**Worked problem: conductivity of a metal film limited by one rough wall**

**Problem**

A free-electron metal film, used as a model of a thin interconnect, has the following data:

- Mean thickness: d = 5 nm.
- Fermi wavevector: kF = 6 nm⁻¹, an assumed model parameter. The Fermi energy EF = ħ²kF²/(2m) is measured from the band bottom and is held fixed when d changes.
- Walls: impenetrable. The wall at z = 0 is flat. The other lies at z = d + h(r), where r is the position in the film plane and h has zero mean.
- Roughness: S0 = ∫ ⟨h(0)h(r)⟩ d²r = 0.001 nm⁴. Its correlation length is so short that the roughness spectrum equals S0 for every in-plane wavevector transfer up to 2kF.
- Other scattering: none. The temperature is low enough for Fermi-level states to carry the current.

Work to lowest order in the roughness and treat the subbands as separate conduction channels.

(a) Derive the conductivity σ for many occupied subbands.
(b) Find σ, the resistivity and the sheet resistance.
(c) Compare the formula with the sum over discrete subbands at 5, 10 and 50 nm.
(d) Check that the scattering is weak enough for the lowest-order rate to be consistent, and find the mean free path in the lowest subband.

**Solution**

**(a) Derivation**

*Step 1: subbands.* In the smooth film the normalised wavefunctions across the thickness are

φn(z) = √(2/d) sin(kn z), with kn = nπ/d and n = 1, 2, 3, …

An electron with in-plane wavevector k has energy ħ²(kn² + k²)/(2m). Subband n is occupied if kn < kF, so the number of occupied subbands is N, the integer part of ν = kF d/π.

*Step 2: coupling by the rough wall.* Begin with a barrier of finite height V0. Moving the wall outward by h removes the potential V0 from a strip of width h. To first order in h, the coupling between subbands n and n′ is

−V0 h φn(d) φn′(d).

Inside a high barrier the wavefunction decays as exp[−κ(z − d)], with κ² → 2mV0/ħ². Its value at the wall is therefore −1/κ times its slope there. Substitution removes V0 and gives the hard-wall limit

Vnn′(r) = −(ħ²/2m) h(r) φn′ₛ(d) φnₛ(d),

where the subscript s denotes the slope dφ/dz. The slope of φn at z = d is (−1)ⁿ √(2/d) kn. Hence

Vnn′(r) = −(−1)ⁿ⁺ⁿ′ [ħ² kn kn′/(m d)] h(r).

For n = n′ this is −2En h/d, with En = ħ²kn²/(2m). That is the first-order change of En when the thickness grows by h.

*Step 3: scattering rate.* For a film of area Ω, the squared matrix element between plane waves, averaged over the roughness, is

[ħ² kn kn′/(m d)]² S0/Ω.

Scattering preserves spin. The density of final states per area and spin in each subband is m/(2πħ²). Fermi's golden rule then gives

1/τn = (2π/ħ) × [m/(2πħ²)] × S0 × Σn′ [ħ² kn kn′/(m d)]²
= [ħ S0 kn²/(m d²)] Σn′ kn′².

The sum runs over the N occupied subbands. The squared matrix element does not depend on the in-plane scattering angle, so electrons scattered into a state bring no average in-plane momentum. The transport relaxation time is therefore τn itself.

For many subbands the levels kn′ are spaced by π/d, and the sum becomes an integral:

Σn′ kn′² → (d/π) ∫₀^kF q² dq = d kF³/(3π).

The rate is then

1/τn = ħ S0 kn² kF³/(3π m d).

Low subbands have small slopes at the rough wall and scatter least.

*Step 4: conductivity.* With both spins, subband n holds (kF² − kn²)/(2π) electrons per area. Each subband contributes e² × (electrons per area) × τn/m to the sheet conductance. Division by d gives

σ = [e²/(m d)] Σn [(kF² − kn²)/(2π)] τn
= [3e²/(2ħ S0 kF³)] Σn (kF²/kn² − 1).

The mass has cancelled. The first part of the sum is (kF d/π)² Σn 1/n². Its sum over n must be kept discrete, because the first few terms dominate it. As N grows, Σn 1/n² → π²/6, so this part tends to kF² d²/6. The second part, −N, grows only as d. To leading order in kF d,

**σ = e² d²/(4ħ kF S0).**

At fixed kF and S0 the conductivity grows as d². In this limit the lowest subband carries the fraction 6/π² = 0.608 of the current.

**(b) Numbers**

The conductance factor is

e²/ħ = 2.43 × 10⁻⁴ S.

The remaining factor has units nm²/(nm⁻¹ × nm⁴) = nm⁻¹:

d²/(4kF S0) = (5 nm)²/(4 × 6 nm⁻¹ × 0.001 nm⁴) = 1040 nm⁻¹.

Their product is

σ = 2.54 × 10⁸ S/m.

The resistivity is

ρ = 1/σ = 3.94 Ω nm,

where 10 Ω nm equal 1 µΩ cm. The sheet resistance is

R□ = ρ/d = (3.94 Ω nm)/(5 nm) = 0.789 Ω per square.

Since ρ varies as 1/d², R□ varies as 1/d³. Halving the thickness at fixed kF and S0 multiplies the resistivity by 4 and the sheet resistance by 8 in this limit.

**(c) Comparison with discrete subbands**

Without replacing either sum by its limit, Steps 3 and 4 give

σN = [e² d³/(2π³ ħ S0)] × G/A,

where

A = Σn n² and G = Σn (ν²/n² − 1), both for n = 1 to N.

At d = 5 nm, ν = 9.55, A = 285 and G = 131. The same calculation at each thickness gives:

| d (nm) | N | Quadratic law (S/m) | Discrete sum σN (S/m) | σN/σ |
|---|---|---|---|---|
| 5 | 9 | 2.54 × 10⁸ | 2.26 × 10⁸ | 0.892 |
| 10 | 19 | 1.01 × 10⁹ | 8.94 × 10⁸ | 0.881 |
| 50 | 95 | 2.54 × 10¹⁰ | 2.50 × 10¹⁰ | 0.987 |

The difference follows from the next terms of the two sums. Let f = ν − N be the fractional part of ν. For large ν,

A = ν³/3 + (1/2 − f)ν² + …
G = π²ν²/6 − 2ν + …

Their ratio gives

σN/σ = 1 − (12/π² + 3/2 − 3f)/ν + …

The correction falls as 1/ν, but its coefficient depends on f. It jumps when a new subband becomes occupied, because that subband adds final states for all the others. The approach to the quadratic law is therefore not smooth in d.

The discrete sum σN drops each time a new subband becomes occupied, then climbs to slightly above the quadratic law just before the next drop. Both conductivities are plotted against the mean thickness d, with kF = 6 nm⁻¹ and S0 = 0.001 nm⁴ held fixed. The vertical lines mark the thicknesses d = nπ/kF at which subband n becomes occupied.

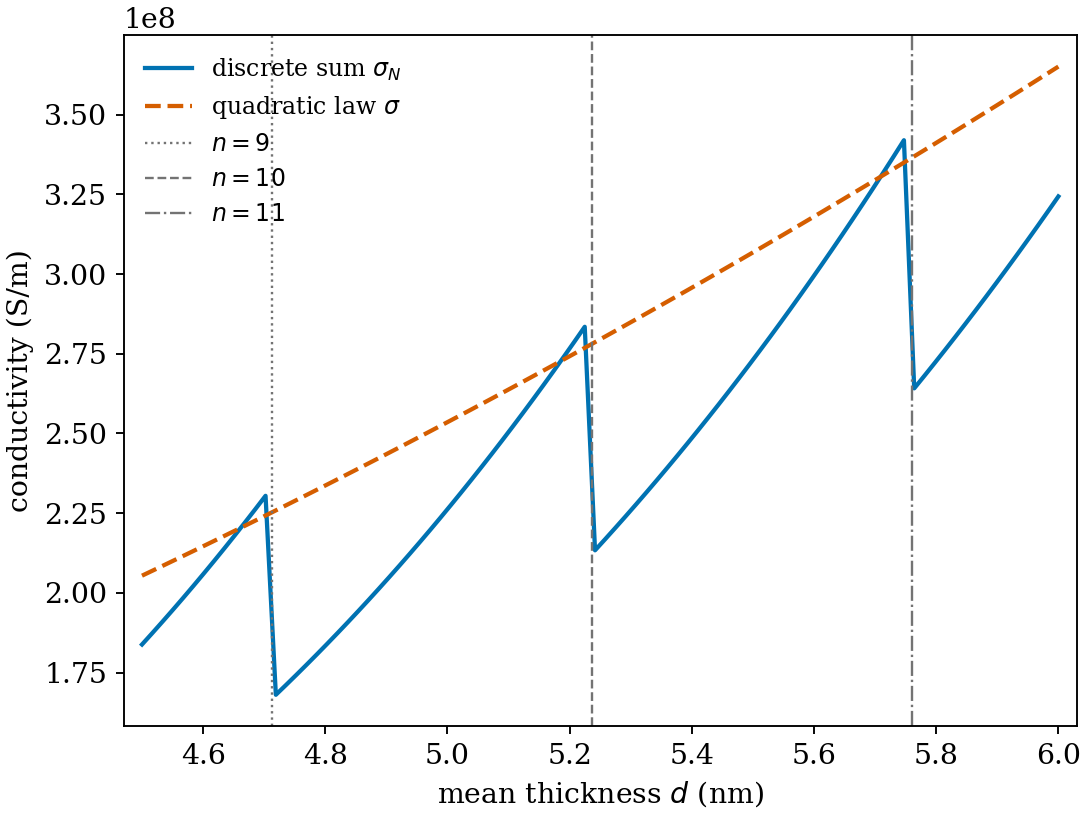

**(d) Consistency and mean free path**

An electron in subband n crosses the film at speed ħkn/m and meets the rough wall once in each time 2dm/(ħkn). Multiplying this time by 1/τn gives the scattering probability per encounter:

Pn = 2S0 kn kF³/(3π).

A probability cannot exceed 1. The largest value is approached as kn → kF:

Pmax = 2S0 kF⁴/(3π) = 2 × 0.001 nm⁴ × (6 nm⁻¹)⁴/(3π) = 0.275.

This is below 1, so the lowest-order rate passes the test in every occupied subband. Setting Pmax = 1 gives the Fermi wavevector at which the test fails for the same roughness:

kF = [3π/(2S0)]^(1/4) = 8.29 nm⁻¹.

For a larger kF, S0 must be reduced in proportion to 1/kF⁴ to keep Pmax unchanged.

The same quantity controls the separation of the subbands. The level width ħ/τn, divided by the local level spacing ħ²πkn/(m d), equals Pn/(2π). Its upper bound here is 0.0438.

The in-plane Fermi speed in the lowest subband is ħ√(kF² − k1²)/m. Multiplying it by τ1 from Step 3 gives the mean free path

ℓ1 = 3πd √(kF² − k1²)/(S0 k1² kF³).

The units are nm × nm⁻¹/(nm⁴ × nm⁻² × nm⁻³) = nm. With k1 = π/d = 0.628 nm⁻¹,

ℓ1 = 3300 nm = 3.30 µm.

The calculated σ describes a film whose length and width are both large compared with ℓ1.

**Answer**

For the model film, σ = e²d²/(4ħkF S0) = 2.54 × 10⁸ S/m, ρ = 3.94 Ω nm and R□ = 0.789 Ω per square. The discrete subband sum at the same thickness gives σN = 2.26 × 10⁸ S/m.